# Size effect on electronic heat conduction: comments in the margin

The film and wire formulas below rest on these premises. The electrons are degenerate, with spherical energy surfaces. They have a relaxation time $\tau(E)$ and a mean free path $l=v\tau$, and bulk scattering is elastic. A wall returns each electron at unchanged energy: a fraction $p$ specularly, with $0\le p<1$, and the rest in directions that keep no memory of the arrival. Heat flows along $x$, parallel to all walls. The symbol $\kappa$ means the electronic heat conductivity averaged over the cross-section, and $\kappa_0$ is its bulk value for the same $l$. The size parameter is $g=d/l$, where $d$ is the thickness of a film or the diameter of a round wire.

## 1. On using one reduction factor for heat and charge

**Problem.** The heat current weights each electron by $\varepsilon=E-\mu$, which vanishes at the Fermi level. Show that $\kappa/\kappa_0$ is nevertheless the reduction factor of the electrical conductivity, taken at the Fermi level.

**Solution.** Let $\eta$ be the electrochemical potential, and let a prime on $\eta$ or $T$ mean $d/dx$. Write the distribution as $f_0+f_1$. The linearised Boltzmann equation is

$$\mathbf v_\perp\!\cdot\nabla_\perp f_1+\frac{f_1}{\tau}=-v_x\left(-\frac{\partial f_0}{\partial E}\right)A,\qquad A=\varepsilon\frac{T'}{T}+\eta' .$$

Here $\perp$ marks the directions across the sample. In the bulk the first term is absent, and $f_1=-\tau v_x(-\partial f_0/\partial E)A$. In a bounded sample, multiply this bulk solution by a function $h$ of position and direction. No process in the premises changes an electron's energy, so each energy shell has its own $h$, and $A$ cancels from the equation for $h$.

With density of states $D$, the bulk shell contributes $\Sigma_0=Dv^2\tau/3$ to transport. The bounded sample has $\Sigma(E)=\Sigma_0(E)\,S(d/l(E))$, where $S$ is the average of $h$ with weight $v_x^2$. The particle and heat currents are

$$J=-K_0\eta'-K_1\frac{T'}{T},\qquad q=-K_1\eta'-K_2\frac{T'}{T},\qquad K_n=\int\Sigma\,\varepsilon^n\left(-\frac{\partial f_0}{\partial E}\right)dE .$$

Heat conductivity is defined at zero net particle current. Setting $J=0$ removes $\eta'$ and gives

$$\kappa=\frac1T\left(K_2-\frac{K_1^2}{K_0}\right).$$

Now let $\Sigma$ be linear in $\varepsilon$ over the thermal window, with $a=k_BT\,\Sigma'(\mu)/\Sigma(\mu)$. Since $\int x^2\,dx/[4\cosh^2(x/2)]=\pi^2/3$ over the real line,

$$\kappa=\frac{\pi^2}{3}k_B^2T\,\Sigma(\mu)\left(1-\frac{\pi^2}{3}a^2\right).$$

For $a\ll1$ the bracket is 1, both in the sample and in the bulk. The factor $\varepsilon^2$ sets the prefactor, and the size effect enters through $\Sigma(\mu)$:

$$\frac{\kappa}{\kappa_0}=S\!\left(\frac dl\right),\quad l\text{ at the Fermi level}.$$

The electrical conductivity is $\sigma=e^2\Sigma(\mu)$ in the same limit. Hence $\kappa/(\sigma T)=L_0=(\pi^2/3)(k_B/e)^2$ in the film and wire as well as in the bulk.

## 2. On where the factor $(1-p)/(1-pe^{-x})$ comes from

**Problem.** An electron crosses the sample on a straight chord of length $L$ from wall to wall. Suppose that specular reflection leads from one chord to another of the same length. Find $h$ on the chord and its average along the chord.

**Solution.** Let $s$ be the distance travelled since the last wall. Dividing the Boltzmann equation by its bulk source term gives

$$l\,\frac{dh}{ds}+h=1,\qquad h=1-C\,e^{-s/l}.$$

The diffusely returned electrons carry no $f_1$. Their distribution is independent of direction, and by conservation of particles in each shell it equals an average over the arriving electrons. The arriving $f_1$ is odd in $v_x$, so this average vanishes. The specular part keeps $v_x$ and arrives from the end of a chord of the same length. Hence $h(0)=p\,h(L)$, or with $x=L/l$

$$1-C=p\,(1-Ce^{-x})\quad\Rightarrow\quad C=\frac{1-p}{1-pe^{-x}} .$$

The reciprocal of the denominator is the sum over all earlier specular reflections, $1+pe^{-x}+p^2e^{-2x}+\dots$ The average of $h$ along the chord is

$$F(x)=1-\frac{(1-p)(1-e^{-x})}{x\,(1-pe^{-x})} .$$

Two properties are needed later. First, $0\le F\le1$: the subtracted term is not negative, and it is at most $(1-e^{-x})/x\le1$ because $(1-p)/(1-pe^{-x})\le1$. Second, expansion for small $x$ gives

$$F(x)=\frac{1+p}{2(1-p)}\,x+O(x^2).$$

The expansion treats $px/(1-p)$ as small, so it requires $x\ll1-p$. The limits $x\to0$ and $p\to1$ therefore cannot be interchanged.

## 3. On the weight $t^{-3}-t^{-5}$

**Problem.** Average $F$ over a film to obtain the Fuchs–Sondheimer integral.

**Solution.** Let $u=|v_z|/v$, with $z$ normal to the film. Specular reflection reverses $v_z$ and keeps $u$, so all chords of one path have the length $L=d/u$, as Problem 2 requires. For a given direction, a uniform average over $z$ is a uniform average along the chord, which is $F(g/u)$.

The weight $v_x^2$, averaged over the azimuth, is proportional to $1-u^2$. Its integral from 0 to 1 is $2/3$, so the normalised weight is $\tfrac32(1-u^2)$:

$$S_{\rm film}=\frac32\int_0^1(1-u^2)\,F(g/u)\,du .$$

The 1 in $F$ integrates to 1. The rest carries a factor $u/g$. With $t=1/u$ and $du=-dt/t^2$, the weight $(u-u^3)\,du$ becomes $(t^{-3}-t^{-5})\,dt$ between 1 and $\infty$:

$$\frac{\kappa}{\kappa_0}=1-\frac{3(1-p)}{2g}\int_1^\infty\left(\frac1{t^3}-\frac1{t^5}\right)\frac{1-e^{-gt}}{1-pe^{-gt}}\,dt .$$

Of the five powers of $1/t$, two come from $du$, one from the averaging over thickness, and the remaining $1-t^{-2}$ contributes the other two in the second term.

## 4. On how fast a thick film reaches its limit

**Problem.** Find the form for $g\gg1$ and bound its error.

**Solution.** Without the exponentials the integral is $\frac12-\frac14=\frac14$. This gives

$$\frac{\kappa}{\kappa_0}\to1-\frac{3(1-p)}{8g}.$$

For the error, write $q=e^{-gt}$ and use

$$1-\frac{1-q}{1-pq}=\frac{(1-p)q}{1-pq},\qquad 0\le\frac{(1-p)q}{1-pq}\le q\le e^{-g}.$$

The full factor therefore lies above the thick-film form by at most $3(1-p)e^{-g}/(8g)$. There is no term in $1/g^2$ or any higher power. The thick-film form is also a lower bound at every $g$. Each of the two surfaces removes the fraction $3(1-p)l/(16d)$.

## 5. On the logarithm of thin films, and the constant beside it

**Problem.** Find the leading form for $g\to0$ at fixed $p$. For diffuse walls, $p=0$, find also the term of order $g$ without a logarithm.

**Solution.** Split the $u$ integral of Problem 3 at $u=g$. The part below $g$ is at most $\frac32g$, since $F\le1$. Above $g$ the argument $g/u$ is less than 1, and $F$ may be replaced by its linear term. The error is bounded by a constant times $\int_g^1(g/u)^2du<g$. The linear term gives

$$\frac32\,\frac{1+p}{2(1-p)}\,g\int_g^1\frac{1-u^2}{u}\,du=\frac34\,\frac{1+p}{1-p}\,g\left(\ln\frac1g-\frac{1-g^2}{2}\right).$$

Hence

$$\frac{\kappa}{\kappa_0}=\frac34\,\frac{1+p}{1-p}\,g\ln\frac1g+O(g).$$

The logarithm comes from electrons that move nearly parallel to the film. Their chords $d/u$ grow without limit, until bulk scattering cuts them off at $u\approx g$.

For $p=0$ define $E_n(g)=\int_1^\infty t^{-n}e^{-gt}dt$. Then

$$\frac{\kappa}{\kappa_0}=1-\frac{3}{2g}\left[\frac14-E_3(g)+E_5(g)\right].$$

Integration by parts gives $(n-1)E_n=e^{-g}-gE_{n-1}$. With $E_1=-\ln g-\gamma+O(g)$, where $\gamma$ is Euler's constant, this leads to

$$E_3=\frac12-g+\frac{g^2}{2}\left(\ln\frac1g-\gamma+\frac32\right)+\dots,\qquad E_5=\frac14-\frac g3+\frac{g^2}{4}+\dots$$

The bracket equals $\frac23g-\frac12g^2(\ln\frac1g+1-\gamma)$ up to terms of higher order. Its first term cancels the leading 1, and

$$\frac{\kappa}{\kappa_0}\simeq\frac34\,g\left(\ln\frac1g+1-\gamma\right)\qquad(p=0).$$

The table compares the integral with the two approximations for diffuse walls.

| $g$ | integral | $\frac34g\ln(1/g)$ | with the constant | shortfall of the logarithm alone, % |
|---|---|---|---|---|
| 0.001 | 0.00550 | 0.00518 | 0.00550 | 5.78 |
| 0.01 | 0.0378 | 0.0345 | 0.0377 | 8.53 |
| 0.1 | 0.209 | 0.173 | 0.204 | 17.4 |

The relative weight of the constant is $(1-\gamma)/\ln(1/g)$. It falls with the logarithm of $g$, not with a power.

## 6. On the round wire as an average over chords

**Problem.** Obtain Dingle's factor for a round wire of diameter $d$ from the function $F$.

**Solution.** Let $\theta$ be the angle between the velocity and the wire axis. Seen along the axis, the path is a sequence of chords of a circle. Specular reflection preserves the angle with the local normal, so all these plane chords have one length, $d\cos\beta$, where $\beta$ is that angle. The axial velocity is also preserved, hence $\theta$ is too. The chord in space has the length $L=d\cos\beta/\sin\theta$, the same after each reflection, and Problem 2 applies.

Fix the plane direction of motion. The chord lies at the distance $b=\frac d2\sin\beta$ from the axis. A strip of width $db$ has the area $d\cos\beta\,db$, and division by $\pi d^2/4$ gives the share of the cross-section. Both signs of $b$ together give

$$\frac4\pi\cos^2\beta\,d\beta,\qquad 0<\beta<\frac\pi2 .$$

The weight $v_x^2$ gives $3\cos^2\theta\sin\theta\,d\theta$ for $0<\theta<\pi/2$, which integrates to 1. Therefore

$$S_{\rm wire}=\frac{12}{\pi}\int_0^{\pi/2}\!\!d\beta\,\cos^2\beta\int_0^{\pi/2}\!\!d\theta\,\cos^2\theta\sin\theta\;F\!\left(\frac{g\cos\beta}{\sin\theta}\right).$$

Inserting $F$, with $q=\exp(-g\cos\beta/\sin\theta)$, turns this into

$$\frac{\kappa}{\kappa_0}=1-\frac{12(1-p)}{\pi g}\int_0^{\pi/2}\!\!d\beta\,\cos\beta\int_0^{\pi/2}\!\!d\theta\,\cos^2\theta\sin^2\theta\,\frac{1-q}{1-pq}.$$

## 7. On the two limits of the wire, which are also bounds

**Problem.** Derive the thick and thin limits. Show that the factor lies between them at every $g$.

**Solution.** *Thick wire.* Replace the last fraction by 1. The angular integrals are 1 and $\pi/16$, and

$$\frac{\kappa}{\kappa_0}\to1-\frac{3(1-p)}{4g}.$$

The fraction never exceeds 1, so this form is a lower bound. The loss is twice that of a film with the same $g$, because the ratio of perimeter to area is $4/d$ instead of $2/d$.

The error is not exponentially small here, since chords near the rim are short. The inequality of Problem 4 bounds the missing part of the fraction by $q\le e^{-g\cos\beta}$. With $\alpha=\frac\pi2-\beta$ and $\frac{2\alpha}{\pi}\le\sin\alpha\le\alpha$,

$$\int_0^{\pi/2}\cos\beta\,e^{-g\cos\beta}d\beta\le\int_0^\infty\alpha\,e^{-2g\alpha/\pi}d\alpha=\frac{\pi^2}{4g^2},$$

so the factor exceeds the thick form by at most $3\pi^2(1-p)/(16g^3)$.

*Thin wire.* Insert the linear term of $F$:

$$\frac{12}{\pi}\,\frac{1+p}{2(1-p)}\,g\int_0^{\pi/2}\cos^3\beta\,d\beta\int_0^{\pi/2}\cos^2\theta\,d\theta=\frac{12}{\pi}\cdot\frac{1+p}{2(1-p)}\cdot\frac23\cdot\frac\pi4\,g .$$

This is

$$\frac{\kappa}{\kappa_0}\to g\,\frac{1+p}{1-p}.$$

There is no logarithm, because the factor $\sin\theta$ in the solid angle cancels the $1/\sin\theta$ of the long chords.

*Upper bound.* Let $F_0(y)=1-(1-e^{-y})/y$ be the function for diffuse walls. Summing geometric series confirms that

$$F(x)=(1-p)^2\sum_{n=1}^\infty n\,p^{n-1}F_0(nx).$$

Since $1-e^{-y}\ge y-y^2/2$, one has $F_0(y)\le y/2$. With $\sum n^2p^{n-1}=(1+p)/(1-p)^3$ it follows that $F(x)$ never exceeds its linear term. Averaging over chords gives

$$1-\frac{3(1-p)}{4g}\le\frac{\kappa}{\kappa_0}\le g\,\frac{1+p}{1-p}.$$

## 8. On a line whose height is finite

**Problem.** A model metal line has a width of 10 nm. Its mean free path of 8 nm, specularity of 0.2 at the side walls, height of 20 nm and bulk electronic heat conductivity of 60 W/(m K) are assumed. Its top and bottom are assumed flat, mirror-like and perpendicular to the side walls. Find its heat conductivity, and the thermal conductance and electrical resistance of a length of 1000 nm at 300 K.

**Solution.** Reflection at the top or bottom reverses the vertical velocity. It changes neither the velocity along the line nor the one across its width. The side walls therefore act as in a film with $d$ equal to the line width, whatever the height. The size parameter is $g=$ 1.25, and the integral of Problem 3 gives

$\kappa/\kappa_0=$ 0.781, hence $\kappa=$ 46.9 W/(m K).

The thick-film form gives 0.760. It lies below the integral, as Problem 4 demands. The thin-film logarithm is negative at this $g$ and cannot serve.

The conductance is $G=\kappa\times$ width $\times$ height / length $=$ 9.37 × 10⁻⁹ W/K. By Problem 1, the electrical resistance of the same piece is

$$R=\frac{L_0T}{G},$$

which equals 782 Ω. Read backwards, the relation $G=L_0T/R$ gives the electronic thermal conductance from an electrical resistance, without knowledge of $p$ or $l$.

## 9. On a line that is rough all round

**Problem.** Replace the line by a round one of diameter 10 nm, with the same assumed mean free path, bulk conductivity and specularity, the latter now on the whole wall. Find $\kappa$ and compare it with both limits.

**Solution.** The double integral of Problem 6 at $g=$ 1.25 gives

$\kappa/\kappa_0=$ 0.625, hence $\kappa=$ 37.5 W/(m K).

The lower bound of Problem 7 is 0.520. The upper bound is 1.88, which exceeds 1 and so says less than $F\le1$ does. For this model line the integral is needed, since neither limit reproduces it.

The integral for the round wire runs close to the upper bound at small $g$ and close to the lower bound at large $g$, with a wide gap between the bounds where it passes from one to the other. All three curves show $\kappa/\kappa_0$ against $g$ at fixed $p=$ 0.2, with the lower bound replaced by 0 where it is negative and the upper bound by 1 where it exceeds 1. The vertical line at $g=$ 1.25 marks the model line, which lies in this gap.

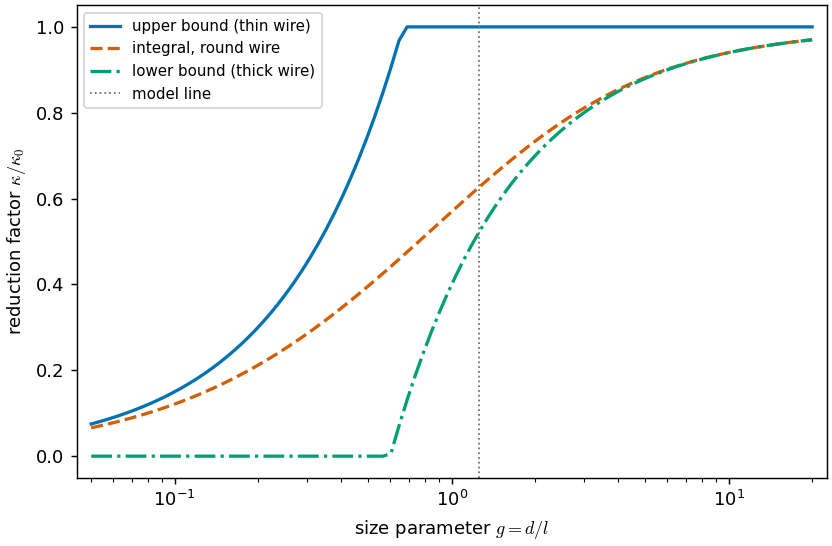

The round line has a lower $\kappa$ than the line of Problem 8, at equal width and equal mean free path. The ratio of the two conductivities is 0.801. The mean free path and width alone thus do not fix the heat conductivity of a narrow line: the shape of its section and the reflection at each wall enter as well.